Half-charged valley vortices in the Kekulé phase: charge, unbinding and pair size

1. Premises and conventions

I take the zeroth Landau level of graphene with one spin component active and the other empty. There is one electron per guiding-centre orbital, shared between the valleys K and K′. The electron charge is −e with e > 0, and the field of strength B points along −z. With ℓ = √(ħ/(eB)) and z = x + iy, both valleys then have the orbitals

φ_m = z^m exp(−|z|²/4ℓ²) / √(2π ℓ² 2^m ℓ^(2m) m!),  m = 0, 1, 2, ...

In this level valley K lives on sublattice A and valley K′ on sublattice B. A coherent superposition of the two therefore modulates the A–B bonds at the intervalley wavevector. That is the Kekulé pattern, and the relative phase φ of the K′ and K amplitudes fixes its position.

I describe the superposition by a unit pseudospin m. Its z component is +1 for pure K and −1 for pure K′. In the easy-plane phase m_z = 0 outside vortex cores, and φ is the angle of m in the plane. Outside the cores I use

E = ∫ d²r [ ½ ρ_E |∇φ|² + t (1 − cos φ) ].   (1)

Here ρ_E is the in-plane stiffness, an energy, and t is an energy per area. The t term stands for an imposed Kekulé bond modulation with one-electron Hamiltonian −Δ(c†_K c_K′ + h.c.). At equal valley weights its expectation is −Δ cos φ per electron. With one electron per area 2πℓ² this gives t = Δ/(2πℓ²), up to a constant. I set the threefold lattice term cos 3φ to zero, so at t = 0 the energy is invariant under a uniform shift of φ.

2. The charge of a vortex

First I fix the background density. With s = |z|²/2ℓ²,

Σ_m |φ_m|² = (1/2πℓ²) e^(−s) Σ_m s^m/m! = 1/(2πℓ²).

One electron in every orbital index thus gives the uniform state, and charge can be counted through departures from occupation one.

For vorticity n > 0 I fill the orthonormal states created by

d†_m = u_m c†_(m,K) + v_m c†_(m+n,K′),  u_m² + v_m² = 1,

for every m ≥ 0. I take u_m and v_m real and non-negative, with u_m² = v_m² = ½ for all m ≥ M. The in-plane pseudospin m_x + i m_y is proportional to Σ_m u_m v_m φ_m* φ_(m+n). Every term carries the factor exp(inθ), with θ the polar angle. The vorticity is therefore n_v = n.

Two cores are possible.

Core a: the K′ orbitals 0 to n−1 stay empty, and u_0 ≠ 0. At the origin the orbital m = 0 alone has non-zero amplitude, and it is occupied in K alone. The core polarity is p = m_z(0) = +1.

Core b: the K′ orbitals 0 to n−1 are filled as well, and u_0 = 0. At the origin the occupied amplitude lies in K′, so p = −1.

For core a the excess number of electrons in the orbital indices 0 to J is

δN = Σ_(j=0..J) u_j² + Σ_(m=0..J−n) (1 − u_m²) − (J + 1).

The u² terms cancel except for the last n of them. The remaining integers give (J − n + 1) − (J + 1) = −n. For J ≥ M + n − 1 each of the surviving u² terms equals ½, so

δN = n/2 − n = −n/2.

The profile inside the core has dropped out. For j ≥ M + n the occupation of index j is ½ + ½ = 1, so the sum does not change when J grows further.

Core b contains n more electrons, hence δN = +n/2. Exchanging K and K′ reverses both n_v and p and leaves δN unchanged. All four cases are contained in

δN = −½ n_v p,  Q = −e δN = (e/2) n_v p.   (2)

The magnitude is (e/2)|n_v|, and the sign is that of vorticity times core polarity for the stated field direction. If both spin components were filled and shared one texture, each count would double. I keep one component.

An n_v = ±1 vortex with such a core is a meron. Two merons with (n_v, p) = (+1, +1) and (−1, −1) have zero total vorticity and total charge +e. Reversing both polarities gives total charge −e.

3. The elastic energy of a pair

Now t = 0. Stationarity of (1) requires ∇²φ = 0 outside the cores. A vortex at r₁ and an antivortex at r₂, a distance R apart, are described by

∇φ = ẑ × ∇ψ,  ψ = ln|r − r₁| − ln|r − r₂|.

Since |∇φ| = |∇ψ| and ∇²ψ = 0 outside the cores, Green's theorem turns ∫|∇ψ|² into boundary terms on the two core circles of radius a. The distant boundary contributes nothing, because there ψ falls as 1/r and its gradient as 1/r².

On the first circle the outward normal of the region points towards r₁. The boundary term is −∮ ψ ∂_rψ dl. For a ≪ R, ψ = −ln(R/a) and ∂_rψ = 1/a to leading order, so the term is 2π ln(R/a). The angular corrections to ψ and a ∂_rψ are of order a/R and average to zero separately. Their product leaves a correction of order a²/R². The second circle gives the same amount. Therefore, for a ≪ R,

E_el(R) = ½ ρ_E × 4π ln(R/a) = 2π ρ_E ln(R/a).   (3)

For vorticities ±n the gradient is n times larger and the energy n² times larger.

4. How pairs reduce the stiffness

I keep t = 0 and define the long-distance stiffness through the free energy per area ½ ρ_E u² of an imposed uniform gradient u along x. I need the coupling of a pair to u.

Put a vortex at y = −h and an antivortex at y = +h, both at x = 0. The pair contributes

∂_xφ = −(y + h)/(x² + (y + h)²) + (y − h)/(x² + (y − h)²).

Integrated over x along a line of fixed y, this gives −2π for |y| < h and zero for |y| > h. I take the sheet long in x with its end phases held, so the x integral is done first. For a general separation vector R from vortex to antivortex, ∫ d²r ∂_xφ = −2πR_y. The cross term in ½ρ_E|u x̂ + ∇φ|² then gives the coupling energy −2πρ_E u R_y.

Let dn(R) be the number of pairs per area with separation vector in d²R at u = 0. I assume the pairs are dilute and independent. Their free energy per area is −k_BT times their summed statistical weights, and u multiplies each weight by exp(2πρ_E u R_y/k_BT). The linear term vanishes by isotropy. In the quadratic term the angular average of R_y² is R²/2, so

½ρ_E′ u² = ½ρ_E u² − k_BT ∫ dn(R) ½ (2πρ_E u/k_BT)² R²/2.

With K = ρ_E/k_BT this becomes

K′ = K − 2π² K² ∫ dn(R) R².   (4)

I apply (4) shell by shell. Let r = b e^λ be the current separation, with b the starting scale, and let K(λ) include all pairs smaller than r. I write the pair density at separation r as (y²/r⁴) d²R, which defines the dimensionless y(λ). The shell between r and r + dr contributes ∫ dn R² = 2π y² dλ. Equation (4) gives

d(1/K)/dλ = 4π³ y².   (5)

The pair density is proportional to exp(−U/k_BT). By (3), with the smaller pairs included in the stiffness, dU/dr = 2πk_BT K(λ)/r. Since y² is r⁴ times the density,

dy/dλ = (2 − πK) y.   (6)

The merons are also charged, and this has to be checked. Two half charges interact with energy ±e²/(16πεr), where ε is the permittivity of the surroundings, taken as uniform. The corresponding Boltzmann factors tend to one as r grows. I choose b so large that they can be set to one beyond it. The charges and the sum over core polarities then enter through the starting values of K and y, and equations (5) and (6) keep their form.

5. The transition temperature

Let q = 1/K = k_BT/ρ_E. Dividing (6), written for y², by (5) gives

d(y²)/dq = (2 − π/q)/(2π³).

Integration yields a constant of the flow:

J₀ = y² − g(q)/(2π³),  g(q) = 2q − π ln q.   (7)

Because g″ = π/q² > 0, g has a single minimum, at q = π/2. Equation (5) makes q increase as long as y is non-zero. There are two outcomes for a start at q < π/2.

If J₀ + g(π/2)/(2π³) > 0, then y² stays above a positive bound for every q. By (5), q grows without limit and the long-distance stiffness vanishes. The vortices are unbound.

If J₀ + g(π/2)/(2π³) ≤ 0, then y² reaches zero at some q∞ ≤ π/2. The flow stops there with a finite stiffness. The vortices are bound.

A start at q ≥ π/2 with y > 0 moves to larger q with growing y, so it belongs to the unbound case.

The starting values vary continuously with temperature. When heating carries them from the bound to the unbound region, they cross the boundary where y² touches zero at the minimum of g. On that boundary q∞ = π/2, which means

k_B T_KT = (π/2) ρ_E(T_KT).   (8)

Here ρ_E(T_KT) is the long-distance stiffness at the transition, with the bound pairs included. Since q increased along the flow, it is smaller than the stiffness at the starting scale.

Vortices of vorticity ±n obey (6) with πK replaced by πn²K. At K ≥ 2/π and n ≥ 2 the bracket is at most 2 − 2n² < 0. Their density parameter decreases in the bound phase, so they do not alter the boundary condition K = 2/π in the dilute limit.

6. The size of a charge-e pair at t = 0

I take low temperature and the equal-charge pair of section 2. For separations well above the core radius each meron acts as a point charge e/2. Up to constant core energies,

E(R) = 2πρ_E ln(R/a) + e²/(16πεR).

Its derivative is 2πρ_E/R − e²/(16πεR²). Setting it to zero gives

R₀ = e²/(4πε · 8πρ_E).   (9)

The second derivative at R₀ is −2πρ_E/R₀² + 4πρ_E/R₀² = 2πρ_E/R₀² > 0, so this is a minimum. The logarithmic attraction of opposite vorticities balances the repulsion of equal charges.

7. The string at t > 0

With t > 0 the energy density vanishes where φ is a multiple of 2π. Far from the pair φ takes such a value, while a circuit of one meron still needs a winding of 2π. For a long pair I take the winding to be gathered into a straight strip joining the merons. Across it φ runs from 0 to 2π as a function of the transverse coordinate η.

The energy per length is

T = ∫ dη [ ½ρ_E φ′² + t(1 − cos φ) ].

I use 1 − cos φ = 2 sin²(φ/2) and complete the square:

T = ∫ dη ½ρ_E [ φ′ − (2/λ_s) sin(φ/2) ]² + 2√(ρ_E t) ∫ sin(φ/2) dφ,  λ_s = √(ρ_E/t).

The last integral runs from 0 to 2π and equals 4. The square vanishes for φ = 4 arctan exp(η/λ_s), which has the required end values. The smallest energy per length is therefore

T₀ = 8√(ρ_E t).   (10)

For R ≫ λ_s I take the energy of the string ends as independent of R. Then

E(R) = T₀R + e²/(16πεR) + constant.

The condition T₀ = e²/(16πεR²) gives

R_s = √( e²/(4πε · 4T₀) ).   (11)

The second derivative, e²/(8πεR³), is positive, so this is again a minimum. At large separation the attraction is now the constant force T₀.

8. Numbers for a model Kekulé sheet

I take B = 10 T, which gives ℓ = 8.11 nm. The model parameters are all assumed: relative permittivity 4, low-temperature stiffness ρ_E = 0.1 meV, long-distance stiffness at the transition 0.08 meV, core radius a = 10 nm, and imposed Kekulé coupling Δ = 0.2 meV for the case t > 0. The results belong to this model sheet.

Without the imposed modulation:

- Equation (8) gives T_KT = 1.46 K.
- Equation (9) gives R₀ = 143 nm, which is 14.3 core radii.

With the imposed modulation:

- The string width parameter is λ_s = 14.4 nm.
- Equation (10) gives T₀ = 0.0556 meV/nm.
- Equation (11) gives R_s = 40.2 nm, at R_s/λ_s = 2.80.

In this model the string pulls the charge-e pair in from R₀ to R_s, a reduction by a factor of 3.56.

How strong must the imposed modulation be for the string result (11) to apply? The plot shows R_s and λ_s against Δ, with R₀ as a horizontal line, for fixed B = 10 T, relative permittivity 4 and ρ_E = 0.1 meV. The two curves cross at Δ = 0.0033 meV, where the condition R_s ≫ λ_s fails; towards larger Δ both lengths shrink, but λ_s shrinks faster, so the condition is better met.

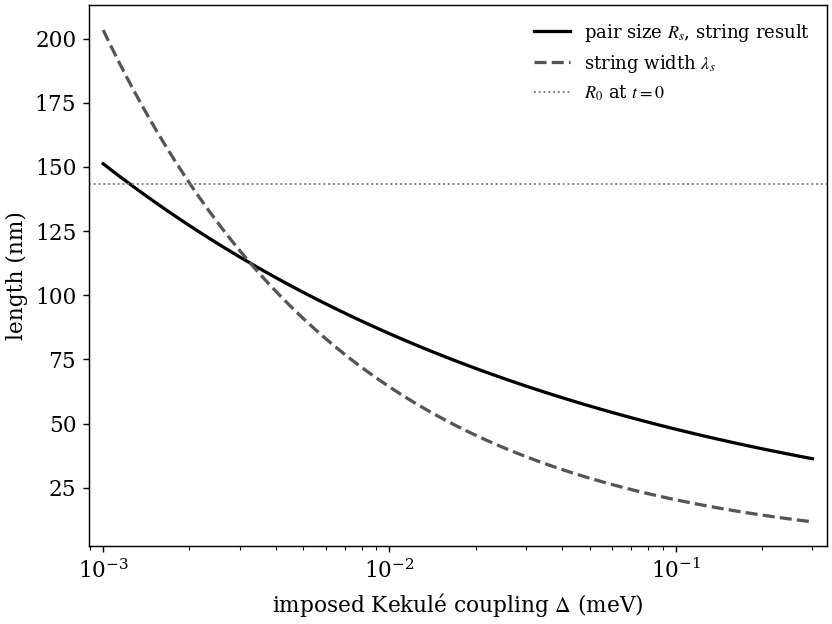

